Dear colleague, the silver line you write with light on a p-GaAs layer is wider than the light, because photoelectrons diffuse sideways before they reach the electrolyte. Below I derive the blur length, follow it through its limits and evaluate it for your 2 µm layer.

## Model and dimensions

Take a neutral p-type plate $0<z<W$, unbounded in $x$ and $y$ and plated at $z=0$. Light generates $g$ electrons per unit time and unit length along the line $x=0$, uniformly in depth. Injection is low, and the electrons diffuse with constant diffusivity $D$ and lifetime $\tau$. The back face reflects them without recombination. The space-charge layer at the plated face is taken as thin against $W$ and is represented by a collection velocity $S$. The steady excess density $n(x,z)$ obeys

$$D\nabla^2n-\frac n\tau=-\frac gW\,\delta(x),\qquad D\,\partial_zn\big|_{0}=Sn\big|_{0},\qquad \partial_zn\big|_{W}=0 .$$

Assume that each collected electron reduces one Ag⁺ ion where it emerges, that nothing deposits in the dark, and that the deposit changes neither $S$ nor the illumination. After a time $t$ the silver thickness is $\Omega tJ(x)$, where $\Omega$ is the volume per atom and $J=Sn(x,0)$.

The problem is linear, so $g$ sets the height of the profile and leaves its shape unchanged. The four parameters $W,D,\tau,S$ contain two dimensions, length and time, and therefore form two independent groups:

$$b=\frac{SW}{D},\qquad \lambda=\frac{W^2}{D\tau}=\frac{W^2}{L^2},\qquad L=\sqrt{D\tau}.$$

Any blur length must have the form $Wf(b,\lambda)$.

## The profile

The depth modes $\cos[\theta_m(1-z/W)]$ satisfy both boundary conditions if

$$\theta_m\tan\theta_m=b,\qquad m\pi<\theta_m<\left(m+\tfrac12\right)\pi,\qquad m=0,1,2,\dots$$

They are orthogonal, and a function equal to one throughout the depth has the coefficients $A_m=4\sin\theta_m/(2\theta_m+\sin2\theta_m)$. Each mode then obeys a one-dimensional diffusion equation in $x$, with solution $(gA_mL_m/2DW)\,e^{-|x|/L_m}$ and $L_m=W/\sqrt{\lambda+\theta_m^2}$. The root condition gives $A_m\cos\theta_m=2b/(\theta_m^2+b+b^2)$, so

$$J(x)=\frac{gb^2}{W^2}\sum_{m=0}^\infty\frac{L_m\,e^{-|x|/L_m}}{\theta_m^2+b+b^2}.$$

I define the blur length as the longest decay length,

$$L_e=L_0=\frac{W}{\sqrt{\lambda+\theta_0^2}} .$$

Another depth distribution of the light would change the coefficients and leave the lengths $L_m$ as they are.

For $m\ge1$ we have $L_m<L_e$ and $\theta_m>m\pi$, while $\tan\theta_0>\theta_0$ gives $\theta_0^2<b$. Term $m$ is thus less than $b(2+b)/(m\pi)^2$ times the first term. Summing, all higher terms together add a fraction below $b(2+b)/6$, at every $x$ and for every lifetime. For $b\ll1$ the deposit is therefore a single exponential, $e^{-|x|/L_e}$. For larger $b$, $L_e$ describes the tail, $|x|\gg(1/L_1-1/L_0)^{-1}$.

## Slow and fast collection

For $b\ll1$, inverting $\theta_0^2+\theta_0^4/3+\dots=b$ gives $\theta_0^2=b-b^2/3+O(b^3)$. The first term yields the thin-plate length $L_t$ and the second its correction:

$$L_t=\sqrt{\frac{D}{1/\tau+S/W}},\qquad L_e=L_t\left[1+\frac{\eta_tb}{6}+O(b^2)\right],\qquad \eta_t=\frac{b}{b+\lambda}.$$

Collection acts as a second loss rate $S/W$ beside $1/\tau$, and $\eta_t$ is its share of the total. Since $\theta_0^2<b$, $L_t$ underestimates $L_e$.

For $b\gg1$, put $\theta_0=\pi/2-\epsilon$. The root condition gives $\epsilon\simeq\pi/2b$, so $\theta_0^2\simeq(\pi^2/4)(1-2/b)$. As $S$ grows, the blur falls toward a floor,

$$L_\infty=\frac{W}{\sqrt{\lambda+\pi^2/4}},$$

because an electron spreads sideways while it diffuses to the plated face.

## Each parameter in turn

Define the escape time $\tau_*=W^2/D\theta_0^2$, so that $L_e=L/\sqrt{1+\tau/\tau_*}$. Expanding the square root, with the two forms of $\theta_0^2$ where needed, gives each limit with its leading correction.

| Limit | Condition | $L_e$ |
|---|---|---|
| Small $S$ | $b\ll1$, $b\ll\lambda$ | $L\,(1-S\tau/2W)$ |
| Large $S$ | $b\gg1$ | $L_\infty\,[1+\pi^2/(b(\pi^2+4\lambda))]$ |
| Small $\tau$ | $\tau\ll\tau_*$ | $L\,(1-\tau/2\tau_*)$ |
| Large $\tau$ | $\tau\gg\tau_*$ | $(W/\theta_0)(1-\tau_*/2\tau)$ |
| Small $W$ | $\lambda\ll b\ll1$ | $\sqrt{DW/S}\,(1+b/6-\lambda/2b)$ |
| Large $W$ or small $D$ | $b\gg1$, $\lambda\gg1$ | $L\,(1-\pi^2/8\lambda)$ |
| Large $D$ | $b\ll1$ | $L_t\,(1+\eta_tb/6)$ |

Three lengths govern these limits: the recombination length $L$, the collection length $L_S=\sqrt{DW/S}$ and the transit length $L_W=2W/\pi$. The blur follows the larger of $L_S$ and $L_W$, unless $L$ is shorter than that. I place the crossovers where two of them are equal: at $b=\lambda$, at $b=\pi^2/4$ and at $\lambda=\pi^2/4$.

- **Collection velocity.** For $\lambda\ll1$ the blur leaves $L$ at $S=W/\tau$, falls as $S^{-1/2}$, and levels off at $S=\pi^2D/4W$. For $\lambda\gg1$ it stays near $L$ at every $S$.
- **Lifetime.** The blur grows as $\tau^{1/2}$ and saturates beyond $\tau=\tau_*$.
- **Thickness.** The sequence depends on $\sigma=SL/D=b/\sqrt\lambda$, which does not contain $W$. For $\sigma<\pi/2$ the blur grows as $W^{1/2}$ and saturates at $W=S\tau$. For $\sigma>\pi/2$ a range linear in $W$ intervenes, from $W=\pi^2D/4S$ to $W=\pi L/2$.
- **Diffusivity.** The blur scales as $D^{1/2}$ at both extremes. If $S\tau\gg W$, a plateau at $L_W$ lies between $D=4W^2/\pi^2\tau$ and $D=4SW/\pi^2$.

## What sharpness costs

Integrating the diffusion equation over $x$ leaves a depth equation whose solution is a constant plus a multiple of $\cosh[(W-z)/L]$. The condition at the plated face then fixes the yield $\eta=g^{-1}\int J\,dx$:

$$\frac1\eta=\frac\lambda b+\sqrt\lambda\,\coth\sqrt\lambda .$$

The last term lies between $1$ and $1+\lambda/3$, so $1/\eta$ exceeds $1/\eta_t$ by a fraction below $b/3$. In the thin plate, therefore,

$$\eta\simeq\eta_t=1-\frac{L_t^2}{L^2}.$$

The logarithmic derivatives of $L_t$ with respect to $D$, $\tau$, $W$ and $S$ are $1/2$, $(1-\eta_t)/2$, $\eta_t/2$ and $-\eta_t/2$. Shortening the lifetime sharpens the line and lowers the yield. Raising $S$ or thinning the plate sharpens it and raises the yield per generated electron.

## Width of the light

Take $b\ll1$, so that the leading term describes the profile. Let the light fill a stripe $|x|<a$ evenly, and set $r=a/L_e$. Convolving the stripe with the normalised leading term $e^{-|x|/L_e}/2L_e$ gives $1-e^{-r}$ at the centre and $e^{-|x|/L_e}\sinh r$ outside. The edge value $(1-e^{-2r})/2$ exceeds half the central value, so the half-height point lies outside the stripe. The full width at half height is

$$w=2L_e\ln\left(1+e^{a/L_e}\right).$$

For $a\ll L_e$ this is $2L_e\ln2+a$, and for $a\gg L_e$ it is $2a+2L_e e^{-a/L_e}$. The leading terms cross at $a=L_e\ln2$. For $b\ll1$, tighter focusing thus brings $w$ down toward $2L_e\ln2$.

## Numbers for your layer

The compiled GaAs gap of 1.42 eV at 300 K (Wing 2021) puts the band-to-band threshold at a wavelength of 873 nm. For transport I assume $D=$ 100 cm²/s, $\tau=$ 5 ns and $S=$ 1.0 × 10⁵ cm/s, so the following results belong to this model layer.

With $W=$ 2 µm, the groups are $b=$ 0.20 and $\lambda=$ 0.080, and $L=$ 7.07 µm. The thin-plate formula gives $L_t=$ 3.780 µm. Its first correction raises this to 3.870 µm, against $L_e=$ 3.868 µm from the root $\theta_0$. The higher modes add less than 7.3 % to the profile; the $m=1$ term adds 0.65 % at the centre.

The crossovers in $S$ lie at 4.0 × 10⁴ and 1.2 × 10⁶ cm/s, with the assumed value between them. The escape time is $\tau_*=$ 2.14 ns, shorter than the lifetime. Since $\sigma=$ 0.707 is below $\pi/2$, the thickness crossover is at $S\tau=$ 5.0 µm. The thin-plate exponents are 0.36 for $W$ and 0.14 for $\tau$, so a small fractional thinning does more than the same fractional cut in lifetime.

Varying the assumed collection velocity gives:

| $S$ (cm/s) | $b$ | $L_t$ (µm) | $L_e$ (µm) | $\eta$ |
|---|---|---|---|---|
| 1.0 × 10⁴ | 0.020 | 6.32 | 6.33 | 0.199 |
| 1.0 × 10⁵ | 0.20 | 3.78 | 3.87 | 0.701 |
| 1.0 × 10⁶ | 2.0 | 1.39 | 1.80 | 0.938 |
| 1.0 × 10⁷ | 20 | 0.446 | 1.31 | 0.970 |

In the last row $b\ll1$ is violated, and $L_t$ falls below the floor $L_\infty=$ 1.25 µm that $L_e$ respects.

The plot below follows $L_e$ and $L_t$ as $S$ varies, with $W=$ 2 µm, $D=$ 100 cm²/s and $\tau=$ 5 ns held fixed. Both start near $L=$ 7.07 µm and fall together through the first crossover, $S=W/\tau=$ 4.0 × 10⁴ cm/s. Around the second, $S=\pi^2D/4W=$ 1.2 × 10⁶ cm/s, $L_e$ begins to level off toward $L_\infty$, while the thin-plate length keeps falling.

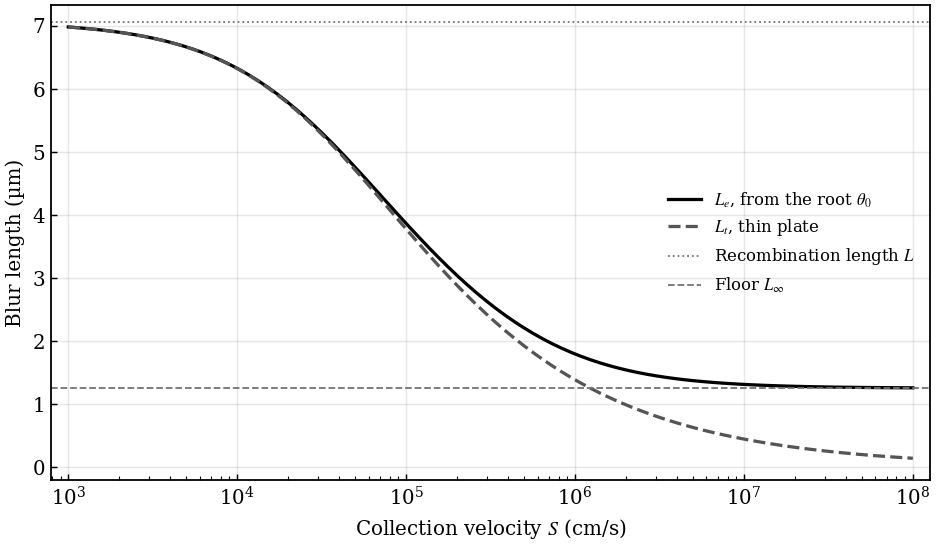

At $S=$ 1.0 × 10⁵ cm/s, a stripe of light 1 µm wide writes a silver line whose leading term has $w=$ 5.88 µm. Focusing to zero width would reduce this to 5.36 µm.